Edge correction to the area-ratio criterion for a galvanic etch stop

1. Statement

A noble metal film of wetted area A_metal is shorted to silicon of wetted area A_Si, and both are immersed in an alkaline etchant that contains an oxidant. If the whole film carries one and the same cathodic current density, the couple passes from active etching to passivity without an external source only if

A_metal/A_Si > R₀, with R₀ = j_peak/j_c.  (1)

Here j_peak is the anodic current density of the silicon at its passivation peak, and j_c is the magnitude of the oxidant reduction current density on an extended metal surface at the potential of that peak.

The assumption examined here is the uniform current density, which makes the cathodic current proportional to the metal area. Let the oxidant be dissolved oxygen, with bulk concentration c_b and diffusion coefficient D, and let its reduction be limited by diffusion across a still layer of thickness δ. Each molecule takes n electrons, and F is the Faraday constant. Under the premises of section 2, dropping the assumption has three consequences.

First, a film of any shape that is bordered by inert surface draws more current than j_c A_metal. Condition (1) is then sufficient for passivation but not necessary.

Second, each edge of a long strip that is wide compared with δ adds a current i_e per unit length, as though the metal extended a distance λ beyond that edge:

λ = (2 ln 2/π) δ,  i_e = λ j_c = (2 ln 2/π) nFDc_b.  (2)

The numerical factor is 0.441, and i_e does not depend on δ.

Third, for a metal strip of width w that serves a parallel silicon window of width b, the area ratio w/b has to exceed a threshold R_min which, with its first correction, is

R_min ≈ R₀ (1 − b_e/b), with b_e = 2i_e/j_peak = (4 ln 2/π) nFDc_b/j_peak.  (3)

The length b_e is the width of silicon whose peak current the two edges supply by themselves. For b large compared with b_e, the term omitted from (3) is smaller than the correction by the factor (2/ln 2) 2^(−4b/b_e).

For a model of platinum on silicon in KOH, with the assumed parameters of section 8, the correction lowers the threshold for a window 100 µm wide from 13.0 to 11.2, that is by 13.6 percent.

2. Premises and conventions

Premise 1: one potential. Metal and silicon share one electrode potential E, counted positive in the anodic direction. There is no voltage drop in the film, in its contact to the silicon or in the solution. The two wetted surfaces together have a constant capacitance C > 0.

Premise 2: the silicon curve. The net current density j_a(E) through the silicon surface is uniform, is counted positive when anodic, and is a smooth function of E. It vanishes at the open-circuit potential E₀ of the etching silicon, rises to its maximum j_peak at E_peak, and then falls to a lower value in the passive range. Chemical dissolution that exchanges no net charge with the electrode does not count in j_a. The couple starts in the active state, at E₀.

Premise 3: geometry and transport. The wafer surface is the plane y = 0, and the thickness of the film and the depth of the etched recess are taken as zero. The solution is still in the layer 0 < y < δ and has the oxygen concentration c_b at y = δ. Inside the layer the concentration c obeys steady diffusion with constant D. Oxygen is consumed on the metal, where its reduction is the sole reaction. The rest of the surface, mask and silicon alike, takes up no oxygen and is called inert.

Premise 4: transport limit. At all potentials from E₀ to the start of the passive range, the reduction is fast enough to hold c = 0 on the metal.

The magnitude of the total cathodic current is written I_c. Strips and windows are treated as infinitely long, and their currents are taken over a length L along the strip.

3. The criterion, and where the assumption enters

Reduction of oxygen removes electrons from the couple and raises E. Oxidation of silicon delivers electrons and lowers E. With no external source, conservation of charge gives

C dE/dt = I_c − A_Si j_a(E).  (4)

To get from E₀ to the passive range, the potential has to cross E_peak in the upward direction. If the right side of (4) is negative at E_peak, it cannot do so. If the right side is zero there, E_peak is a stationary point, which a solution of (4) that starts elsewhere does not cross. Passivation therefore requires

I_c > A_Si j_peak,  (5)

with I_c taken at E_peak. This step does not use premise 4.

Under premise 4, I_c has the same value at all potentials up to the passive range, while j_a does not exceed j_peak there. If (5) holds, the right side of (4) stays above a positive constant, and E reaches the passive range in a finite time. Condition (5) is then both necessary and sufficient. It belongs to the start in the active state: a surface that is already passive has to be supplied with the lower current of the passive range and does not have to cross the peak.

So far nothing has been said about how the current is distributed over the metal. The assumption enters in the single further step

I_c = j_c A_metal,  (6)

which turns (5) into (1).

To see what (6) leaves out, write θ = c/c_b. Premises 3 and 4 give the boundary-value problem

∇²θ = 0 for 0 < y < δ,
θ = 1 at y = δ,
θ = 0 on the metal,
∂θ/∂y = 0 on the inert surface.  (7)

By Fick's law the local current density on the metal is nFDc_b ∂θ/∂y. For metal that covers the whole plane the solution is θ = y/δ, so that

j_c = nFDc_b/δ.  (8)

Equation (6) amounts to solving (7) in each vertical column of liquid separately, with θ = y/δ above the metal and θ = 1 above the inert surface. That field jumps at the border of the film and does not solve (7). The assumption thus omits the sideways diffusion of oxygen from above the inert surface to the metal.

4. The sign of the correction for any shape

In the steady state all the oxygen that enters through the plane y = δ is reduced on the metal. Hence I_c is nFDc_b times the integral of ∂θ/∂y over that plane.

Green's identity equates the volume integral of |∇θ|² to the surface integral of θ times its outward normal derivative. The metal contributes nothing to this surface integral because θ = 0 there, and the inert surface contributes nothing because the normal derivative vanishes. Far from the film the gradient dies away. What remains is the plane y = δ, where θ = 1, and so

I_c = nFDc_b ∫ |∇θ|² dV.  (9)

In each column above the metal, θ rises from 0 to 1 over the height δ. The Cauchy–Schwarz inequality gives for such a column

∫₀^δ (∂θ/∂y)² dy ≥ (1/δ) [∫₀^δ (∂θ/∂y) dy]² = 1/δ.

These columns alone contribute at least A_metal/δ to the integral in (9). Equality would require θ = y/δ above the metal and a constant θ elsewhere, which is the discontinuous field already excluded. Therefore

I_c > j_c A_metal.  (10)

A film that meets (1) also meets (5), and a film that falls short of (1) by a small enough margin still meets (5). This proves the first statement.

5. The current to a strip

Let the metal occupy |x| < w/2, where x is the coordinate across the strip, and let the rest of the plane be inert. Put z = x + iy and define

p = exp(−πw/(2δ)),  p′ = √(1 − p²).

The complete elliptic integral of the first kind is written in terms of its modulus:

K(p) = ∫₀^(π/2) (1 − p² sin²φ)^(−1/2) dφ = (π/2) Σ a_k² p^(2k).

The sum runs over k ≥ 0, and a_k = (2k)!/(2^k k!)² is the coefficient of t^k in the series of (1 − t)^(−1/2).

The result to be proved is that the strip draws the current of a uniformly loaded strip of width w_eff:

I_c = j_c w_eff L,  w_eff = δ K(p′)/K(p).  (11)

By the Cauchy–Riemann equations, any function G(z) that is analytic in the layer defines a harmonic function θ through

∂θ/∂y + i ∂θ/∂x = G(z).

Take θ = 0 at the origin and choose

G(z) = B [(1 − p e^(πz/δ)) (1 − p e^(−πz/δ))]^(−1/2) = B [1 + p² − 2p cosh(πz/δ)]^(−1/2),  (12)

with a positive constant B and with the branch that is positive on the y axis. Within the layer and on its boundary the bracket vanishes at the two edges z = ±w/2 and nowhere else, so G is analytic inside the layer.

The boundary conditions follow from the sign of the bracket. On the metal it is positive, so G is real, ∂θ/∂x = 0, and θ keeps the value 0. On the inert surface it is negative, so G is imaginary and ∂θ/∂y = 0. On the plane y = δ it equals 1 + p² + 2p cosh(πx/δ), which is positive, so θ is constant there too. At the edges G diverges as the inverse square root of the distance, which is integrable and leaves θ continuous. At large |x| it decays as exp(−π|x|/(2δ)).

The constant B is fixed by requiring θ to rise by 1 along the y axis. With φ = πy/δ this reads

1 = (Bδ/π) ∫₀^π [(1 − p e^(iφ)) (1 − p e^(−iφ))]^(−1/2) dφ.

Expand both factors in powers of p. Products of terms of unequal order combine in complex conjugate pairs into cosines of nonzero whole multiples of φ, which integrate to zero. Those of equal order give π Σ a_k² p^(2k) = 2·K(p). Hence

B = π/(2δK(p)),  (13)

and θ satisfies all the conditions of (7).

The current is found from the flux through the plane y = δ. With s = πx/δ,

∫ (∂θ/∂y) dx = (Bδ/π) ∫ [(1 + p e^s) (1 + p e^(−s))]^(−1/2) ds,

where both integrals run over the whole real line. Substitute e^s = p tan²φ, so that ds = [2/(sin φ cos φ)] dφ and φ runs from 0 to π/2. The bracket becomes (1 − p′² sin²φ)/(sin²φ cos²φ), and the integral over s equals 2·K(p′). With (13) the flux is K(p′)/K(p). Multiplying by nFDc_b L and using (8) gives (11).

6. The first correction

For a strip that is wide compared with δ, the modulus p is small. The expansions of the elliptic integrals are then

K(p) = (π/2) (1 + p²/4 + O(p⁴)),
K(p′) = (2/π) K(p) ln(4/p) − p²/4 + O(p⁴).

Their ratio is (2/π) ln(4/p) − p²/(2π) + O(p⁴). Since (2/π) ln(1/p) = w/δ, equation (11) becomes

w_eff = w + (4 ln 2/π) δ − (δ/(2π)) exp(−πw/δ) + …  (14)

The first term is the assumption (6). The second is the first correction; it does not depend on w and equals 2λ, with λ as in (2). The third falls exponentially with the width, so there is no term of order δ²/w.

The local current density shows that the second term belongs to the edges. On the metal it is j = nFDc_b G = j_c δ G. Let ξ = w/2 − x be the distance inward from one edge, and let w grow at fixed ξ. Then p tends to 0, Bδ tends to 1, and (12) gives

j/j_c = (1 − e^(−πξ/δ))^(−1/2).  (15)

This exceeds 1 at every ξ and tends to 1 toward the interior of the strip. To integrate the excess, put v = (1 − e^(−πξ/δ))^(1/2), for which dξ = (δ/π) 2v dv/(1 − v²). Then

∫₀^∞ (j/j_c − 1) dξ = (δ/π) ∫₀^1 [2/(1 + v)] dv = (2 ln 2/π) δ = λ.

Each edge therefore accounts for half of the second term in (14). Its excess current per unit length is λ j_c, in which the factor δ of λ cancels the factor 1/δ of (8). This proves (2).

Stopping the integral at a finite ξ shows that the fraction log₂(1 + v) of the excess is collected within that distance of the edge. For ξ = δ the fraction is 98.4 percent.

7. The corrected criterion and its remainder

Let the silicon window have the width b, so that A_Si = bL and A_metal = wL. With (11), the passivation condition (5) becomes

w_eff > w₀, with w₀ = R₀ b.

The width w₀ is the threshold that (1) would give. Keeping two terms of (14) gives w + 2λ > R₀ b, or

w/b > R₀ − 2λ/b.

By (2) and the definition of R₀, the quantity 2λ/R₀ equals 2i_e/j_peak = b_e. The right side is therefore R₀ (1 − b_e/b), which proves (3).

The threshold can also be found without truncating (14). As w grows, p decreases, so K(p′) rises and K(p) falls. Hence w_eff increases steadily from 0 to infinity, and there is a single width w_min at which w_eff = w₀. At that width the nome q = exp(−πK(p′)/K(p)) of the elliptic integrals is known from (11):

q = exp(−πw₀/δ) = 2^(−4b/b_e).  (16)

The second form follows from w₀/δ = j_peak b/(nFDc_b) and the definition of b_e. Jacobi's inversion formula gives the modulus in terms of the nome:

√p = 2 q^(1/4) S₂/S₁,
S₁ = 1 + 2q + 2q⁴ + 2q⁹ + …,
S₂ = 1 + q² + q⁶ + q¹² + …

The exponents are m² in S₁ and m(m + 1) in S₂. Inserting this into w = −(4δ/π) ln √p gives

w_min = w₀ − 2λ + (4δ/π) ln(S₁/S₂).

Division by b yields the threshold ratio for any window width:

R_min = R₀ {1 − (b_e/b) [1 − log₂(S₁/S₂)]}.  (17)

Three conclusions follow from (17).

The series S₁ exceeds S₂ term by term after the leading 1, so the logarithm is positive. Together with (10), this places the threshold between the corrected and the uncorrected value:

R₀ (1 − b_e/b) < R_min < R₀.  (18)

The remainder, measured in units of the first correction, is log₂(S₁/S₂). For small q this is 2q/ln 2 to leading order, which is the factor stated after (3). The expansion parameter of the criterion is thus b_e/b, and (3) is its form for b large compared with b_e.

Finally, R_min/R₀ is a function of b/b_e alone, and b_e does not contain δ. A change in the thickness of the still layer multiplies R₀ and R_min by the same factor and leaves the relative correction unchanged.

8. Size of the correction for platinum on silicon in KOH

Consider a platinum strip shorted to a silicon window in KOH that contains dissolved oxygen. The reaction on the platinum is assumed to be the reduction of O₂ to hydroxide, so that n = 4. The other assumed parameters are

D = 2 × 10⁻⁹ m²/s,
c_b = 0.2 mol/m³,
δ = 200 µm,
j_peak = 1 mA/cm².

All the numbers below belong to this model and are not measured properties of platinum, silicon or the etchant.

Equation (8) gives j_c = 0.0772 mA/cm², so the uncorrected threshold is R₀ = 13.0. By (2), each edge acts as an extra width λ = 88.3 µm and supplies i_e = 0.0681 mA per metre of its length. The two edges together supply the peak current of a window of width b_e = 13.6 µm.

The table lists the first correction, the threshold ratio from (3) and from (17), and the threshold width of the platinum from (17).

b (µm) | b_e/b (percent) | ratio from (3) | ratio from (17) | w_min (mm)
1000 | 1.36 | 12.8 | 12.8 | 12.8
200 | 6.81 | 12.1 | 12.1 | 2.41
100 | 13.6 | 11.2 | 11.2 | 1.12
50 | 27.2 | 9.43 | 9.43 | 0.471
20 | 68.1 | 4.13 | 4.55 | 0.0911

The first correction exceeds 1 percent for windows narrower than 1.36 mm. For the 100 µm window the remainder is 4.2 × 10⁻⁹ times the first correction, and for the 20 µm window it is 4.8 percent of it. For a window narrower than b_e the right side of (3) is negative, and the threshold has to be taken from (17). At b = 10 µm that equation gives R_min = 0.80, so a strip narrower than the window passivates it in this model.

The threshold falls ever further below R₀ = 13.0 as the window narrows, and (3) follows it closely until b approaches b_e = 13.6 µm, where (3) passes through zero while (17) stays positive. Both ratios are plotted against the window width b on a logarithmic axis, with δ = 200 µm, j_peak = 1 mA/cm² and the other assumed parameters held fixed.

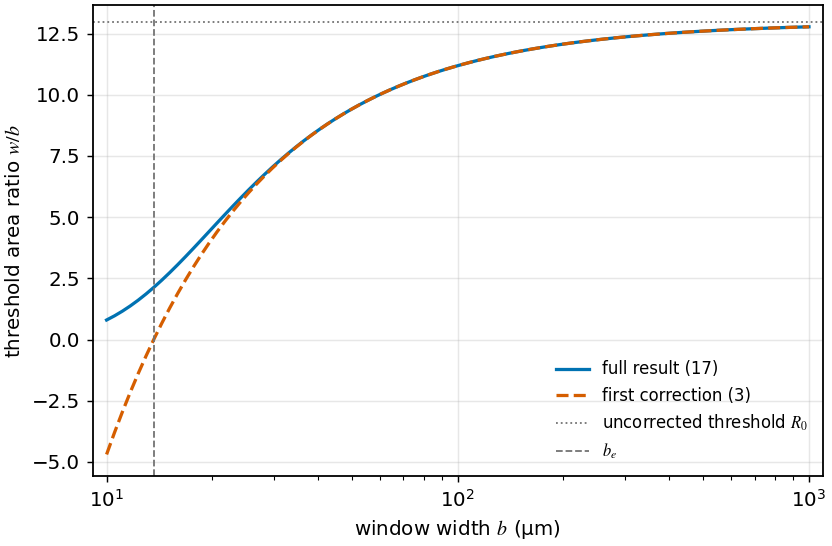

Halving the thickness of the still layer for the 100 µm window lowers R₀ to 6.48 and R_min to 5.60. The relative correction stays at 13.6 percent.

The correction decides the outcome when the area ratio lies between R_min and R₀. Take a platinum strip 1200 µm wide beside the 100 µm window. Its area ratio of 12 is below R₀, so (1) predicts that the silicon goes on etching. Per metre of length, the window needs more than 1 mA to cross its peak, and the area term j_c w provides 0.926 mA. The two edges add 0.136 mA, and the total current from (11) is 1.06 mA. This satisfies (5), and the silicon passivates.